\section*{Carbothermal reduction temperature and CO pressure}

The oxide of a metal M is reduced by carbon according to
\begin{equation}
\mathrm{MO}_n(s)+n\,\mathrm{C}(s)\rightleftharpoons \mathrm{M}(s)+n\,\mathrm{CO}(g).
\label{eq:rx}
\end{equation}
With constant standard enthalpy $\Delta H^\circ>0$ and standard entropy $\Delta S^\circ$ of reaction, the threshold temperature at the CO partial pressure $p_{\mathrm{CO}}$ is
\begin{equation}
T=\frac{\Delta H^\circ}{\Delta S^\circ-nR\ln(p_{\mathrm{CO}}/p^\circ)},
\label{eq:T}
\end{equation}
which is the straight line
\begin{equation}
\frac1T=\frac{\Delta S^\circ}{\Delta H^\circ}-\frac{nR}{\Delta H^\circ}\,\ln\frac{p_{\mathrm{CO}}}{p^\circ}.
\label{eq:line}
\end{equation}

\paragraph{On the symbols.} $\Delta H^\circ$ and $\Delta S^\circ$ are products minus reactants, per mole of reaction as written in \eqref{eq:rx}, that is, per mole of $\mathrm{MO}_n$ consumed and per $n$ moles of CO formed. The standard pressure is $p^\circ=$ 1~bar. The abbreviation $\ell=\ln(p_{\mathrm{CO}}/p^\circ)$ is used throughout.

\paragraph{On the premises.} Five premises carry the result.
\begin{enumerate}
\item Oxide, carbon and metal are pure, separate solids, and no further condensed phase forms.
\item The chemical potentials of the solids depend on temperature alone. Since $(\partial\mu/\partial P)_T$ is the molar volume, this sets the molar volumes of the solids to zero.
\item The gas is ideal. It may contain an inert carrier gas.
\item $\Delta H^\circ$ and $\Delta S^\circ$ are constant over the temperatures considered.
\item $\Delta H^\circ>0$.
\end{enumerate}
Two comments below relax the fourth and the first premise in turn.

\paragraph{On the logarithm that is not differentiated.} Let $\xi$ be the extent of reaction \eqref{eq:rx} in moles, at fixed temperature $T$ and fixed total pressure $P$. The system seeks the minimum of its Gibbs energy $G=\sum_j N_j\mu_j$. The amount of CO is $N_{\mathrm{CO}}=N_0+n\xi$, and the amount $N_I$ of inert gas is constant. Differentiation gives
\begin{equation}
\frac{dG}{d\xi}=\mu_{\mathrm M}+n\mu_{\mathrm{CO}}-\mu_{\mathrm{MO}_n}-n\mu_{\mathrm C}
+N_{\mathrm{CO}}\frac{d\mu_{\mathrm{CO}}}{d\xi}+N_I\frac{d\mu_I}{d\xi}.
\label{eq:dG}
\end{equation}
The last two terms arise because the composition of the gas changes as CO is added. For an ideal gas with mole fractions $x_j$,
\begin{equation}
\mu_j=\mu_j^\circ(T)+RT\ln\frac{x_jP}{p^\circ}.
\label{eq:mu}
\end{equation}
Hence $N_j\,d\mu_j=RT\,N_j\,dx_j/x_j=RT\,(N_{\mathrm{CO}}+N_I)\,dx_j$, and the two terms add up to
\begin{equation}
RT\,(N_{\mathrm{CO}}+N_I)\,\frac{d(x_{\mathrm{CO}}+x_I)}{d\xi}=0,
\end{equation}
because the mole fractions sum to one. In pure CO the mole fraction stays at one and the extra term vanishes by itself. What remains is the reaction Gibbs energy
\begin{equation}
\Delta_rG=\frac{dG}{d\xi}=\mu_{\mathrm M}+n\mu_{\mathrm{CO}}-\mu_{\mathrm{MO}_n}-n\mu_{\mathrm C}.
\label{eq:drg}
\end{equation}

\paragraph{On the factor $n$ and the missing activities.} The solids are pure and their potentials do not depend on pressure, so each equals its standard value and contributes no logarithm. Carbon monoxide contributes $n$ times the logarithm in \eqref{eq:mu}, with $x_{\mathrm{CO}}P=p_{\mathrm{CO}}$. Each standard potential is a molar enthalpy minus $T$ times a molar entropy, so the standard parts combine to $\Delta H^\circ-T\Delta S^\circ$. Therefore
\begin{equation}
\Delta_rG=\Delta H^\circ-T\Delta S^\circ+nRT\,\ell .
\label{eq:g}
\end{equation}

\paragraph{On the denominator.} Collecting the terms proportional to $T$ gives
\begin{equation}
\Delta_rG=\Delta H^\circ-T\,\Sigma,\qquad \Sigma=\Delta S^\circ-nR\,\ell .
\label{eq:sigma}
\end{equation}
The quantity $\Sigma$ is the entropy of reaction at the actual CO pressure. The molar entropy of CO at partial pressure $p_{\mathrm{CO}}$ is its standard value minus $R\ell$, and $n$ moles are formed. The enthalpy needs no such term, because the enthalpy of an ideal gas does not depend on pressure. Pressure thus enters the threshold through the entropy of the gas: diluted CO carries more entropy per mole, $\Sigma$ is larger, and a lower temperature suffices to balance $\Delta H^\circ$.

\paragraph{On ``reduction begins''.} A small step $d\xi>0$ lowers $G$ if $\Delta_rG<0$. Setting \eqref{eq:sigma} to zero gives $T=\Delta H^\circ/\Sigma$, which is \eqref{eq:T}. A zero by itself does not tell on which side reduction occurs. The slope does:
\begin{equation}
\left(\frac{\partial\Delta_rG}{\partial T}\right)_{p_{\mathrm{CO}}}=-\Sigma .
\end{equation}
For $\Sigma>0$ the reaction Gibbs energy falls with temperature. Below the threshold it is positive and CO oxidises the metal; above the threshold it is negative and carbon reduces the oxide. The condition concerns the sign of $\Delta_rG$ and contains no rate, so the threshold is the temperature at which reduction becomes thermodynamically possible.

The premise $\Delta H^\circ>0$ is needed here. If $\Delta H^\circ$ were negative and $\Sigma$ positive, \eqref{eq:sigma} would be negative at all $T>0$ and there would be no threshold. If both were negative, \eqref{eq:T} would give a positive temperature, but reduction would be favoured below it.

\paragraph{On the range of pressures.} The condition $\Sigma>0$ reads
\begin{equation}
p_{\mathrm{CO}}<p^\circ\exp\!\left(\frac{\Delta S^\circ}{nR}\right).
\label{eq:max}
\end{equation}
As $p_{\mathrm{CO}}$ approaches this bound from below, the threshold grows without limit. At or above the bound $\Sigma\le0$, so $\Delta_rG\ge\Delta H^\circ>0$ at every temperature, and the negative value that \eqref{eq:T} then returns above the bound has no meaning as a temperature. Within the model, \eqref{eq:T} is to be used together with \eqref{eq:max}.

\paragraph{On an evacuated chamber.} For $p_{\mathrm{CO}}\to0$ one has $\ell\to-\infty$, $\Sigma\to\infty$ and $T\to0$. A reduction temperature without a stated CO pressure is therefore undefined. For a given temperature the same condition fixes an equilibrium pressure,
\begin{equation}
p_{\mathrm{eq}}(T)=p^\circ\exp\!\left(\frac{\Delta S^\circ}{nR}-\frac{\Delta H^\circ}{nRT}\right),
\label{eq:peq}
\end{equation}
and subtracting the equilibrium form of \eqref{eq:g} from its general form yields
\begin{equation}
\Delta_rG=nRT\ln\frac{p_{\mathrm{CO}}}{p_{\mathrm{eq}}(T)} .
\end{equation}
Reduction is possible as long as the CO pressure at the solids stays below $p_{\mathrm{eq}}$.

\paragraph{On a closed vessel.} Let the vessel have a constant gas volume $V$, a fixed temperature and no CO at the start. The function to be minimised is now the Helmholtz energy $F$, not $G$. From $dF=-S\,dT-P\,dV+\sum_j\mu_j\,dN_j$, with $S$ the entropy of the system, its derivative $dF/d\xi$ at constant $T$ and $V$ is again the combination of potentials in \eqref{eq:drg}. The equilibrium condition is thus the same. The CO pressure after the extent $\xi$ is $n\xi RT/V$, and reduction stops at
\begin{equation}
\xi_{\mathrm{eq}}=\frac{p_{\mathrm{eq}}(T)\,V}{nRT},
\label{eq:vessel}
\end{equation}
provided that oxide and carbon last that long. If one of them is used up earlier, the final pressure lies below $p_{\mathrm{eq}}$. If the CO is carried away so that its pressure stays below $p_{\mathrm{eq}}$, the reaction has no such end point and can run until a reactant is consumed.

\paragraph{On the straight line.} Taking the reciprocal of \eqref{eq:T} gives \eqref{eq:line}. The intercept at $\ell=0$ is $\Delta S^\circ/\Delta H^\circ$, and the slope is
\begin{equation}
\frac{d(1/T)}{d\ell}=-\frac{nR}{\Delta H^\circ}.
\label{eq:slope}
\end{equation}
With a decadic logarithm on the axis the slope is multiplied by $\ln 10$. Two thresholds $T_1$ and $T_2$ at CO pressures $p_1$ and $p_2$ obey
\begin{equation}
\frac1{T_2}-\frac1{T_1}=-\frac{nR}{\Delta H^\circ}\ln\frac{p_2}{p_1},
\label{eq:two}
\end{equation}
from which $\Delta S^\circ$ has dropped out.

The temperature itself is not linear in $\ell$. From \eqref{eq:T},
\begin{equation}
\frac{dT}{d\ell}=\frac{nRT^2}{\Delta H^\circ}>0,\qquad
\frac{d^2T}{d\ell^2}=\frac{2n^2R^2T^3}{(\Delta H^\circ)^2}>0 .
\label{eq:convex}
\end{equation}
The threshold rises with CO pressure along a convex curve. A tangent drawn to $T(\ell)$ at one pressure therefore underestimates the threshold at any other pressure in the range \eqref{eq:max}.

\paragraph{On the way the reaction is written.} Multiplying \eqref{eq:rx} by a positive factor $\lambda$ multiplies $\Delta H^\circ$, $\Delta S^\circ$ and the number of CO molecules by $\lambda$. The factor cancels in \eqref{eq:T} and in \eqref{eq:slope}. The slope is fixed by the enthalpy per mole of CO, $\Delta H^\circ/n$. An error arises if an enthalpy per mole of CO is combined with the $n$ of the full reaction: the slope then comes out $n$ times too large in magnitude.

\paragraph{On the standard pressure.} Let another standard pressure $p'$ be chosen. The standard entropy of CO changes by $-R\ln(p'/p^\circ)$ per mole, so the reaction entropy becomes $\Delta S'=\Delta S^\circ-nR\ln(p'/p^\circ)$. Then
\begin{equation}
\Delta S'-nR\ln\frac{p_{\mathrm{CO}}}{p'}=\Delta S^\circ-nR\ln\frac{p_{\mathrm{CO}}}{p^\circ},
\label{eq:std}
\end{equation}
and the threshold is unchanged. The entropy and the pressure ratio must refer to the same standard pressure.

\paragraph{On ``constant $\Delta H^\circ$ and $\Delta S^\circ$''.} These are not two independent assumptions. With $\Delta C_p$ the standard heat capacity of the products minus that of the reactants,
\begin{equation}
\frac{d\Delta H^\circ}{dT}=\Delta C_p,\qquad \frac{d\Delta S^\circ}{dT}=\frac{\Delta C_p}{T},
\end{equation}
so either quantity is constant over a range if and only if $\Delta C_p=0$ there, and the other is then constant too.

If $\Delta C_p\ne0$, the equilibrium condition is $\Delta H^\circ(T)/T-\Delta S^\circ(T)+nR\ell=0$. Its derivative along the equilibrium line is
\begin{equation}
\frac{\Delta C_p}{T}-\frac{\Delta H^\circ}{T^2}-\frac{\Delta C_p}{T}+nR\frac{d\ell}{dT}=0 .
\end{equation}
The heat capacity terms cancel and leave $d\ell/dT=\Delta H^\circ(T)/(nRT^2)$. Since $d(1/T)=-dT/T^2$, equation \eqref{eq:slope} holds locally, with $\Delta H^\circ$ taken at the threshold temperature. Differentiating it once more gives the curvature
\begin{equation}
\frac{d^2(1/T)}{d\ell^2}=\frac{nR\,\Delta C_p}{(\Delta H^\circ)^2}\,\frac{dT}{d\ell}
=\frac{n^2R^2T^2\,\Delta C_p}{(\Delta H^\circ)^3}.
\label{eq:curv}
\end{equation}
The constant-enthalpy premise is what makes the line straight. It is not needed for the local slope.

\paragraph{On $\mathrm{CO_2}$ in the gas.} Carbon and CO can also react by $2\,\mathrm{CO}\rightleftharpoons\mathrm{C}+\mathrm{CO_2}$, with equilibrium constant $K_B=(p_{\mathrm{CO_2}}/p^\circ)/(p_{\mathrm{CO}}/p^\circ)^2$. Adding $n/2$ times this reaction to \eqref{eq:rx} gives
\begin{equation}
\mathrm{MO}_n+\tfrac n2\,\mathrm{C}\rightleftharpoons\mathrm{M}+\tfrac n2\,\mathrm{CO_2}.
\end{equation}
When the added reaction is at equilibrium, its reaction Gibbs energy is zero, and the reduction to $\mathrm{CO_2}$ has the same $\Delta_rG$ as \eqref{eq:rx}. It brings no second threshold, and \eqref{eq:T} stands as long as $p_{\mathrm{CO}}$ is the partial pressure.

A difference arises if the total pressure $P$ is prescribed and the gas consists of CO and $\mathrm{CO_2}$. With $y=p_{\mathrm{CO}}/p^\circ$ the pressures add up to $y+K_By^2=P/p^\circ$, whose positive root is
\begin{equation}
y=\frac{-1+\sqrt{1+4K_BP/p^\circ}}{2K_B}.
\label{eq:y}
\end{equation}
Here $K_B$ depends on $T$, so \eqref{eq:y} and \eqref{eq:T} are solved together. Since $y<P/p^\circ$ and the threshold rises with $\ell$, the solution lies below the value obtained by inserting $P$ for $p_{\mathrm{CO}}$.

\paragraph{On the number of free variables.} The species $\mathrm{MO}_n$, C, M and CO are linked by one reaction and make three components. Three solids and a gas are four phases. The phase rule leaves $3-4+2=1$ free variable: a chosen CO pressure fixes the temperature at which all four phases coexist. Including $\mathrm{CO_2}$ adds one species and one reaction and changes nothing in this count. An inert gas adds one component and one free variable, the total pressure. By the second premise the total pressure does not enter the solids' potentials, so the threshold still depends on $p_{\mathrm{CO}}$ alone.

\paragraph{On lower oxides and carbides.} Suppose an oxide $\mathrm{MO}_m$ with $0<m<n$ exists. Reduction then splits into step $a$, from $\mathrm{MO}_n$ to $\mathrm{MO}_m$, and step $b$, from $\mathrm{MO}_m$ to M. Enthalpies and entropies add, $\Delta H^\circ=H_a+H_b$ and $\Sigma=\Sigma_a+\Sigma_b$. If $H_a$, $H_b$, $\Sigma_a$ and $\Sigma_b$ are all positive, the steps have thresholds $T_a=H_a/\Sigma_a$ and $T_b=H_b/\Sigma_b$, and
\begin{equation}
T=\frac{H_a+H_b}{\Sigma_a+\Sigma_b}=\frac{\Sigma_aT_a+\Sigma_bT_b}{\Sigma_a+\Sigma_b}.
\label{eq:mean}
\end{equation}
The direct threshold is a weighted mean of the two. If $T_a<T_b$, the lower oxide is stable between $T_a$ and $T_b$, and metal appears at $T_b$, above the value of \eqref{eq:T}. If $T_a>T_b$, step $a$ is unfavourable at the direct threshold while step $b$ is favourable, so the lower oxide does not intervene and \eqref{eq:T} stands.

A carbide $\mathrm{MC}_z$ acts from the other side. If its formation from M and C has a negative Gibbs energy at the temperature \eqref{eq:T}, then the combined reaction from oxide to carbide has this same negative value there, because the contribution of \eqref{eq:rx} is zero. Carbide formation is then already favoured at the direct threshold. The first premise excludes both cases.

\paragraph{Illustration: a model of $\mathrm{WO_3}$ reduced to tungsten.} The reaction is $\mathrm{WO_3}+3\,\mathrm{C}\rightleftharpoons\mathrm{W}+3\,\mathrm{CO}$, so $n=3$. The model takes the assumed constants $\Delta H^\circ=$ 510~kJ\,mol$^{-1}$ and $\Delta S^\circ=$ 530~J\,mol$^{-1}$\,K$^{-1}$ and keeps all five premises, including the absence of lower oxides and carbides. The temperatures found are those of the model.

At a CO pressure of 1~bar the logarithm vanishes and
\begin{equation}
T_1=\frac{\Delta H^\circ}{\Delta S^\circ},
\end{equation}
which is 962~K. The slope \eqref{eq:slope} is −4.89 × 10⁻⁵~K$^{-1}$. At 0.01~bar of CO, equation \eqref{eq:T} gives 791~K, so the lower pressure brings the threshold down by 171~K. The tangent to $T(\ell)$ at 1~bar would give 754~K instead, below the model's threshold as the convexity in \eqref{eq:convex} requires. For the model reduction at 1~bar CO, the threshold is 962~K.

The threshold curve touches its tangent at 1~bar and lies above it on both sides, with a gap that widens towards low CO pressure. Plotted are the model's threshold temperature and this tangent against $p_{\mathrm{CO}}$ on a logarithmic axis, for $n=3$ with $\Delta H^\circ=$ 510~kJ\,mol$^{-1}$ and $\Delta S^\circ=$ 530~J\,mol$^{-1}$\,K$^{-1}$ held fixed.

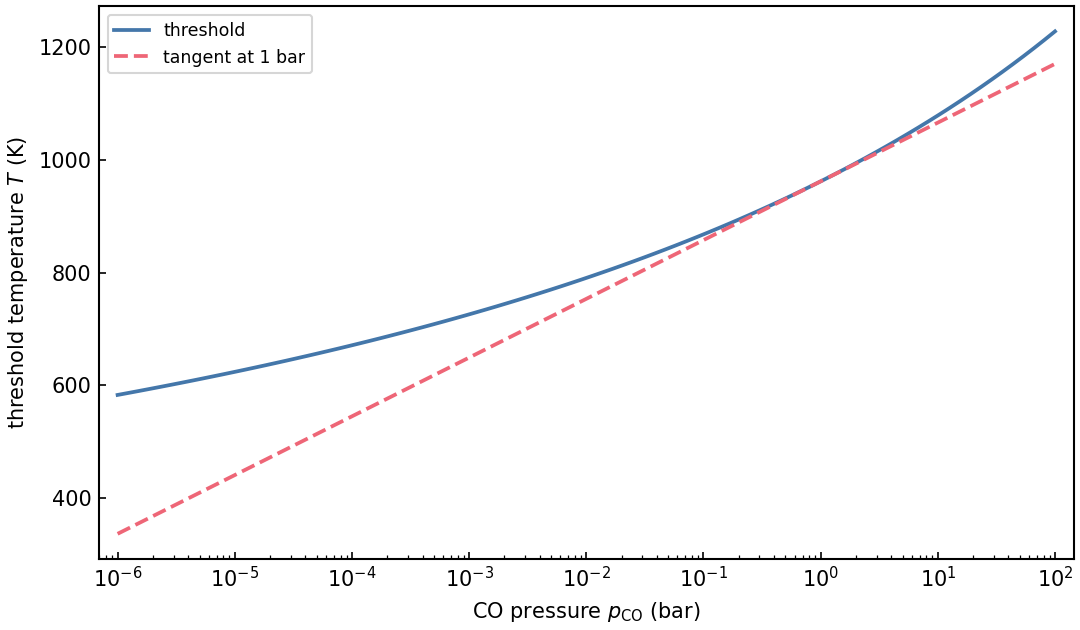

